\section*{Effective conductivity of a SiC die: a wrong average and its repair}

My first attempt below is wrong, because it averages the conductivity over position. I follow it to its answer, then locate the fault and work out what it costs.

I treat a SiC power die as a slab $0\le x\le L$. The junction holds the face $x=0$ at $T_h$, and the cold plate holds the face $x=L$ at $T_c<T_h$. Conduction is steady and one-dimensional, with no heat sources inside the slab. Fourier's law holds locally, with a positive conductivity $k(T)$ that is the same function of absolute temperature at every depth. The heat flux $q$, counted positive towards the cold plate, obeys
\begin{equation}\label{eq:fourier}
q=-k(T)\,\frac{dT}{dx},\qquad \frac{dq}{dx}=0 .
\end{equation}
I write $\Delta T=T_h-T_c$, $T_m=(T_h+T_c)/2$, $\varepsilon=\Delta T/T_m$ and $k_m=k(T_m)$, and I define the effective conductivity by
\begin{equation}\label{eq:def}
q=k_{\mathrm{eff}}\,\frac{\Delta T}{L}.
\end{equation}
I want the error made by putting $k_m$ in place of $k_{\mathrm{eff}}$.

For numbers I use the law
\begin{equation}\label{eq:law}
k(T)=k_0\left(\frac{T}{T_0}\right)^{-n}
\end{equation}
with the assumed parameters $n=1.5$ and $k_0=400$~W/(m\,K) at $T_0=300$~K. The numerical results therefore belong to this model die and are not measured properties of SiC. The thickness is $L=0.35$~mm and the faces are at $T_h=450$~K and $T_c=300$~K. This gives $T_m=375$~K, $\varepsilon=0.40$ and $k_m=286.2$~W/(m\,K).

\subsection*{The wrong attempt}

I start with the temperature profile. For $n=3/2$ the variable $u=(T_0/T)^{1/2}$ gives $k=k_0u^3$ and $T=T_0u^{-2}$, and \eqref{eq:fourier} reduces to $d^2u/dx^2=0$. With $u_h$ and $u_c$ the values at the hot and cold faces,
\begin{equation}\label{eq:profile}
u(x)=u_h+(u_c-u_h)\,\frac{x}{L}.
\end{equation}
Now I know the conductivity of every slice, and I take its mean over the thickness, $k_x$, as the effective conductivity:
\begin{equation}\label{eq:wrong}
k_{\mathrm{eff}}\overset{\text{wrong}}{=}k_x\equiv\frac{1}{L}\int_0^L k\bigl(T(x)\bigr)\,dx
=\frac{k_0}{4}\,(u_c+u_h)(u_c^2+u_h^2).
\end{equation}
I insert $T_h=T_m(1+\varepsilon/2)$ and $T_c=T_m(1-\varepsilon/2)$. Relative to their values at $\varepsilon=0$, the two brackets are $1+3\varepsilon^2/32$ and $1+\varepsilon^2/4$ to second order, so
\begin{equation}\label{eq:wrongseries}
k_x=k_m\left[1+\frac{11}{32}\,\varepsilon^2+O(\varepsilon^4)\right].
\end{equation}
The closed form in \eqref{eq:wrong} gives $k_x=302.7$~W/(m\,K). My wrong answer is that $k_m$ needs a correction of $5.78$\,\% and that the die carries $q_x=k_x\Delta T/L=129.7$~W/mm$^2$.

\subsection*{The symptom}

The flux I have claimed must equal the flux that my own profile carries. Putting \eqref{eq:profile} into Fourier's law, I find in every plane
\begin{equation}\label{eq:local}
q=-k_0u^3\,\frac{d}{dx}\bigl(T_0u^{-2}\bigr)=\frac{2k_0T_0\,(u_c-u_h)}{L},
\end{equation}
which is $125.8$~W/mm$^2$. The junction would thus supply $3.9$~W/mm$^2$ more than crosses any plane of the die. In a steady state without sinks, that breaks energy conservation.

Rounding is not the cause, since the two closed forms have the ratio
\begin{equation}\label{eq:ratio}
\frac{q_x}{q}=\frac{\bigl(\sqrt{T_h}+\sqrt{T_c}\bigr)^2\,(T_h+T_c)}{8\,T_hT_c}.
\end{equation}
By the inequality of arithmetic and geometric means, the first factor in the numerator is at least $4\sqrt{T_hT_c}$ and the second at least $2\sqrt{T_hT_c}$, with equality at $T_h=T_c$. The ratio therefore exceeds 1 whenever $\Delta T>0$. It tends to 1 as $\Delta T\to0$, so a check of that limit would have let the mistake through.

\subsection*{The faulty line}

The profile is right, and so is the integral in \eqref{eq:wrong}. The fault is the first equality of that line. Averaging Fourier's law over $x$ gives $q=k_x\Delta T/L$ if the gradient can be taken out of the integral, but the quantity that is constant here is the flux. The slices lie in series, and their temperature drops $q\,dx/k$ add:
\begin{equation}\label{eq:harmonic}
\Delta T=q\int_0^L\frac{dx}{k},\qquad
\frac{1}{k_{\mathrm{eff}}}=\frac{1}{L}\int_0^L\frac{dx}{k}.
\end{equation}
The quantity to average over position is the resistivity $1/k$.

To see what I computed instead, I change variable. Since $k>0$, the temperature falls monotonically, and $dx=-k\,dT/q$. I denote the temperature average of a function $f$ by
\begin{equation}\label{eq:average}
\langle f\rangle=\frac{1}{\Delta T}\int_{T_c}^{T_h}f(T)\,dT .
\end{equation}
Then $\int_0^L k\,dx=\Delta T\langle k^2\rangle/q$ and $L=\Delta T\langle k\rangle/q$, so for any positive $k(T)$
\begin{equation}\label{eq:variance}
k_x=\frac{\langle k^2\rangle}{\langle k\rangle}
=\langle k\rangle+\frac{\bigl\langle(k-\langle k\rangle)^2\bigr\rangle}{\langle k\rangle}.
\end{equation}
The position average weights each temperature interval by an extra factor $k$: where the die conducts well the gradient is shallow, and one kelvin occupies more thickness. In the model, \eqref{eq:profile} puts the midplane at $363.7$~K, below $T_m$, so more than half of the thickness has $k>k_m$.

\subsection*{The mended derivation}

I integrate \eqref{eq:fourier} across the slab at constant $q$, which needs no profile:
\begin{equation}\label{eq:right}
qL=\int_{T_c}^{T_h}k(T)\,dT,\qquad\text{so}\qquad k_{\mathrm{eff}}=\langle k\rangle .
\end{equation}
The effective conductivity is the temperature average of $k$. For $n=3/2$ it is $2k_0T_0(u_c-u_h)/\Delta T$, and \eqref{eq:def} now reproduces the local flux \eqref{eq:local}. The symptom is gone.

To compare with $k_m$, I take $k$ to be four times continuously differentiable on $[T_c,T_h]$ and expand it in $s=T-T_m$, with primes for temperature derivatives. The interval is symmetric about $T_m$, so the odd powers average to zero, while $\langle s^2\rangle=\Delta T^2/12$ and $\langle s^4\rangle=\Delta T^4/80$. Taylor's theorem and the mean value theorem for integrals give
\begin{equation}\label{eq:remainder}
k_{\mathrm{eff}}=k_m+\frac{k''(T_m)}{24}\,\Delta T^2+\frac{k^{(4)}(\xi)}{1920}\,\Delta T^4
\end{equation}
for some $\xi$ between $T_c$ and $T_h$. Hence
\begin{equation}\label{eq:result}
k_{\mathrm{eff}}=k_m\left[1+\frac{k''(T_m)\,\Delta T^2}{24\,k_m}+O(\Delta T^4)\right].
\end{equation}
For the power law \eqref{eq:law}, $k''=n(n+1)k/T^2$, and
\begin{equation}\label{eq:power}
k_{\mathrm{eff}}=k_m\left[1+\frac{n(n+1)}{24}\,\frac{\Delta T^2}{T_m^2}+O(\varepsilon^4)\right].
\end{equation}
At $n=3/2$ the coefficient is $5/32$, where the wrong attempt had $11/32$.

\subsection*{The size of the error}

By \eqref{eq:variance} and \eqref{eq:right}, $k_x$ exceeds $k_{\mathrm{eff}}$ by the variance of $k$ divided by its mean. The slip thus overestimates the flux whether $k$ rises or falls with temperature. The variance is $k'(T_m)^2\Delta T^2/12+O(\Delta T^4)$, so
\begin{equation}\label{eq:slip}
\frac{k_x}{k_{\mathrm{eff}}}-1=\frac{1}{12}\left(\frac{k'(T_m)}{k_m}\right)^2\Delta T^2+O(\Delta T^4).
\end{equation}
The true correction comes from the curvature of $k(T)$, and the slip adds a spurious term in the square of its slope. For the power law that term is $n^2\varepsilon^2/12$. Added to \eqref{eq:power}, it gives the coefficient $n(3n+1)/24$, which recovers \eqref{eq:wrongseries} at $n=3/2$. At leading order, the slip's error is $2n/(n+1)$ times as large as the error of using $k_m$. For $n>1$ the position average is therefore worse than making no correction.

To express the errors in kelvin, I let each estimate of the conductivity set a flux $\tilde q$ through \eqref{eq:def}. I then drive the model die with that flux, keeping the cold face at $T_c$. Solving \eqref{eq:local} for the hot face gives the junction temperature
\begin{equation}\label{eq:junction}
T_j=T_0\left(u_c-\frac{\tilde qL}{2k_0T_0}\right)^{-2}.
\end{equation}
The errors in the table are relative to $k_{\mathrm{eff}}$.

\begin{center}
\begin{tabular}{lrrrr}
\hline
Estimate & Conductivity & Error & $\tilde q$ & $T_j$ \\
 & (W/(m\,K)) & (\%) & (W/mm$^2$) & (K) \\
\hline
Position average (wrong) & $302.7$ & $3.11$ & $129.7$ & $456.4$ \\
Value at $T_m$ & $286.2$ & $-2.52$ & $122.7$ & $445.0$ \\
Second order, \eqref{eq:power} & $293.4$ & $-0.08$ & $125.7$ & $449.8$ \\
Temperature average & $293.6$ & $0$ & $125.8$ & $450.0$ \\
\hline
\end{tabular}
\end{center}

The second-order estimate falls short of $k_{\mathrm{eff}}$ by $0.23$~W/(m\,K). This lies between the bounds $0.083$ and $0.77$~W/(m\,K) that the last term of \eqref{eq:remainder} sets, with the decreasing function $k^{(4)}=n(n+1)(n+2)(n+3)k/T^4$ evaluated at $T_h$ and at $T_c$.

The true correction to $k_m$ is $2.58$\,\%, against $2.50$\,\% from the second-order term and $5.78$\,\% from my wrong attempt. The slip inflates the correction by a factor of $2.24$. A flux chosen from $k_m$ leaves the model junction $5.0$~K below the intended 450~K, whereas a flux chosen from the position average drives it $6.4$~K above.

How do the errors in the conductivity change as the junction runs hotter? I plot the error of each estimate relative to $k_{\mathrm{eff}}$ against $T_h$, holding $T_c=300$~K and $n=1.5$ fixed and marking the tabulated case $T_h=450$~K. All three errors vanish as $\Delta T\to0$ and grow with $T_h$, but across the range the position average overshoots by more than $k_m$ falls short, while the second-order estimate stays only slightly below the exact result.

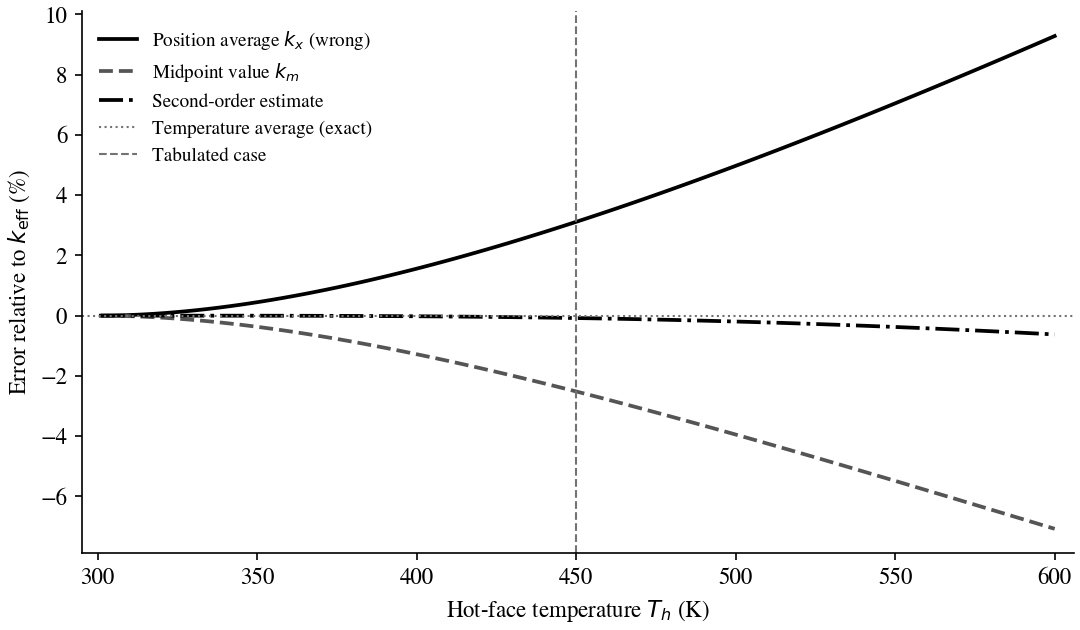

